# What does Onsager's equation give for steam where Debye's permittivity diverges?

I model supercritical steam at $T$ = 700 K and mass density $\rho$ = 0.2 g/cm³ as molecules of mass $M$ = 18 amu. Each is a point dipole with an assumed permanent moment $\mu$ = 1.8 D and an assumed isotropic polarisability volume $\alpha'=\alpha/4\pi\varepsilon_0$ = 1.5 Å³.

Debye's formula for the static relative permittivity $\varepsilon$ blows up when I raise the density. How is Onsager's equation derived, what does it give for my state, and what does it give at the density where Debye's result diverges?

## Answer

**Premises.** I use SI units and the number density $n=\rho/M$.

- Each molecule sits at the centre of an empty sphere whose volume is the volume per molecule, $4\pi a^3/3=1/n$.
- Everything outside is a uniform, linear continuum with the permittivity $\varepsilon$ that we seek.
- Orientations follow classical Boltzmann statistics, and we work to first order in the static macroscopic field $\mathbf E$.

Define the dimensionless parameters

$$x=\frac{n\alpha}{3\varepsilon_0}=\frac{\alpha'}{a^3},\qquad y=\frac{n\mu^2}{9\varepsilon_0k_BT},$$

and require $x<1$.

### 1. The field on the molecule

Let $\mathbf m$ be the total moment, permanent plus induced. Take it parallel to $\mathbf E$ for now and write $p=m/4\pi\varepsilon_0a^3$. The solutions of Laplace's equation are

$$\phi_{\rm in}=\left(\frac{pa^3}{r^2}-Fr\right)\cos\theta,\qquad \phi_{\rm out}=\left(\frac{qa^3}{r^2}-Er\right)\cos\theta,$$

where $F$ is the uniform field acting on the molecule. Continuity of the potential and of the normal displacement at $r=a$ gives

$$p-F=q-E,\qquad 2p+F=\varepsilon(E+2q).$$

Eliminate $q$. By superposition the result holds for any direction of $\mathbf m$:

$$\mathbf F=g\mathbf E+f\mathbf m,\qquad g=\frac{3\varepsilon}{2\varepsilon+1},\qquad f=\frac{1}{4\pi\varepsilon_0a^3}\,\frac{2(\varepsilon-1)}{2\varepsilon+1}.$$

The first term is the cavity field and the second is the reaction field.

### 2. Orientation and polarisation

Since $\mathbf m=\boldsymbol\mu+\alpha\mathbf F$,

$$\mathbf m=\frac{\boldsymbol\mu+\alpha g\mathbf E}{1-\alpha f},\qquad \mathbf F=G\mathbf E+\frac{f\boldsymbol\mu}{1-\alpha f},\qquad G=\frac{g}{1-\alpha f}.$$

Here $\alpha f=2x(\varepsilon-1)/(2\varepsilon+1)$, which is below 1 for $\varepsilon\ge1$ and $x<1$.

The torque is $\mathbf m\times\mathbf F=\boldsymbol\mu\times\mathbf F=G\,\boldsymbol\mu\times\mathbf E$, so the orientational energy is $U=-G\,\boldsymbol\mu\cdot\mathbf E$. Expand $e^{-U/k_BT}$ to first order. The isotropic average of a squared direction cosine is 1/3, so

$$\langle\boldsymbol\mu\rangle=\frac{\mu^2G}{3k_BT}\,\mathbf E.$$

The polarisation $\mathbf P=n\langle\mathbf m\rangle$ must equal that of the continuum, $\varepsilon_0(\varepsilon-1)\mathbf E$. Hence

$$\varepsilon-1=3xG+\frac{3yG}{1-\alpha f}.\tag{1}$$

### 3. Onsager's equation

Define $\varepsilon_\infty$ as the permittivity of the same model with $\mu=0$. For $y=0$, equation (1) becomes $(\varepsilon-1)(2\varepsilon+1)=x(2\varepsilon+1)(\varepsilon+2)$, which gives the Clausius–Mossotti relation

$$x=\frac{\varepsilon_\infty-1}{\varepsilon_\infty+2}.$$

Substituting this for $x$ at general $y$,

$$1-\alpha f=\frac{3(2\varepsilon+\varepsilon_\infty)}{(2\varepsilon+1)(\varepsilon_\infty+2)},\qquad G=\frac{\varepsilon(\varepsilon_\infty+2)}{2\varepsilon+\varepsilon_\infty}.$$

Moving $3xG$ to the left of (1) gives

$$\frac{(2\varepsilon+1)(\varepsilon-\varepsilon_\infty)}{2\varepsilon+\varepsilon_\infty}=y\,\frac{\varepsilon(2\varepsilon+1)(\varepsilon_\infty+2)^2}{(2\varepsilon+\varepsilon_\infty)^2},$$

and cancelling common factors leaves

$$\boxed{\frac{(\varepsilon-\varepsilon_\infty)(2\varepsilon+\varepsilon_\infty)}{\varepsilon(\varepsilon_\infty+2)^2}=\frac{n\mu^2}{9\varepsilon_0k_BT}=y.}$$

This is a quadratic in $\varepsilon$ with one positive root:

$$\varepsilon=\frac{b+\sqrt{b^2+8\varepsilon_\infty^2}}{4},\qquad b=\varepsilon_\infty+y(\varepsilon_\infty+2)^2.\tag{2}$$

The root is finite for every finite $y$.

### 4. Your numbers

- The number density is $n$ = 6.69 × 10²⁷ m⁻³, so $a$ = 3.29 Å.
- Then $x=\alpha'/a^3$ = 0.0420, and $\varepsilon_\infty=(1+2x)/(1-x)$ = 1.132.
- With $\mu$ = 6.00 × 10⁻³⁰ C m, the numerator of $y$ is $n\mu^2$ = 2.41 × 10⁻³¹ C²/m.
- With $k_BT$ = 9.66 × 10⁻²¹ J and $\varepsilon_0$ = 8.85 × 10⁻¹² C²/(J m), the denominator is $9\varepsilon_0k_BT$ = 7.70 × 10⁻³¹ C²/m.
- The units cancel, leaving $y$ = 0.313 and $b$ = 4.203.

Equation (2) gives for this model of steam

**$\varepsilon$ = 2.37.**

As a check, the two terms on the right of (1) are 0.159 and 1.212, and the left side is 1.372.

### 5. Why Debye's form diverges

Average the field of step 1, using $\langle\mathbf m\rangle=\varepsilon_0(\varepsilon-1)\mathbf E/n$:

$$\langle\mathbf F\rangle=\frac{9\varepsilon+2(\varepsilon-1)^2}{3(2\varepsilon+1)}\,\mathbf E=\frac{\varepsilon+2}{3}\,\mathbf E.$$

This is the Lorentz field. Debye's premise is that it acts on each molecule whatever its orientation, so $\mathbf P=n(\alpha+\mu^2/3k_BT)\langle\mathbf F\rangle$ and

$$\frac{\varepsilon_D-1}{\varepsilon_D+2}=x+y.$$

At your state $\varepsilon_D$ = 2.65. The pole lies at $x+y=1$, or at $y=1$ for unpolarisable molecules. At fixed temperature both $x$ and $y$ are proportional to density, so the pole is reached at $\rho^*=\rho/(x+y)$ = 0.563 g/cm³.

The average $\langle\mathbf F\rangle$, however, includes the part of the reaction field that points along $\boldsymbol\mu$, turns with the molecule and exerts no torque. Debye's orienting factor $(\varepsilon+2)/3$ counts that part and grows without bound as $\varepsilon$ increases. Onsager's factor $G$ stays below $(\varepsilon_\infty+2)/2$.

At $\rho^*$ the model has $x$ = 0.118, $y$ = 0.882 and $\varepsilon_\infty$ = 1.403, and equation (2) gives the finite value **$\varepsilon$ = 5.97**.

The inverse permittivity $1/\varepsilon$ is plotted against density for both formulas, with $T$ = 700 K, $\mu$ = 1.8 D and $\alpha'$ = 1.5 Å³ held fixed, so that a divergence appears as a zero crossing. The curves agree in the dilute gas and are still close at your state. Debye's then passes through zero at $\rho^*$ = 0.563 g/cm³ and turns unphysically negative, while Onsager's has fallen only to 0.167 there and stays positive.

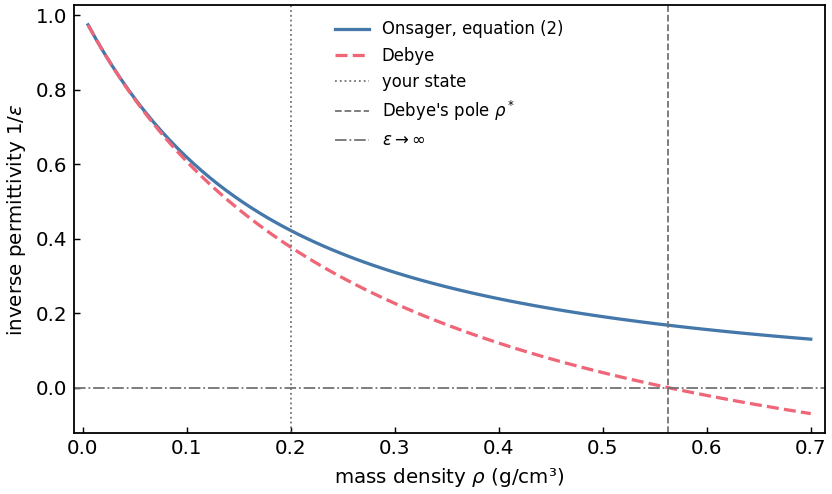

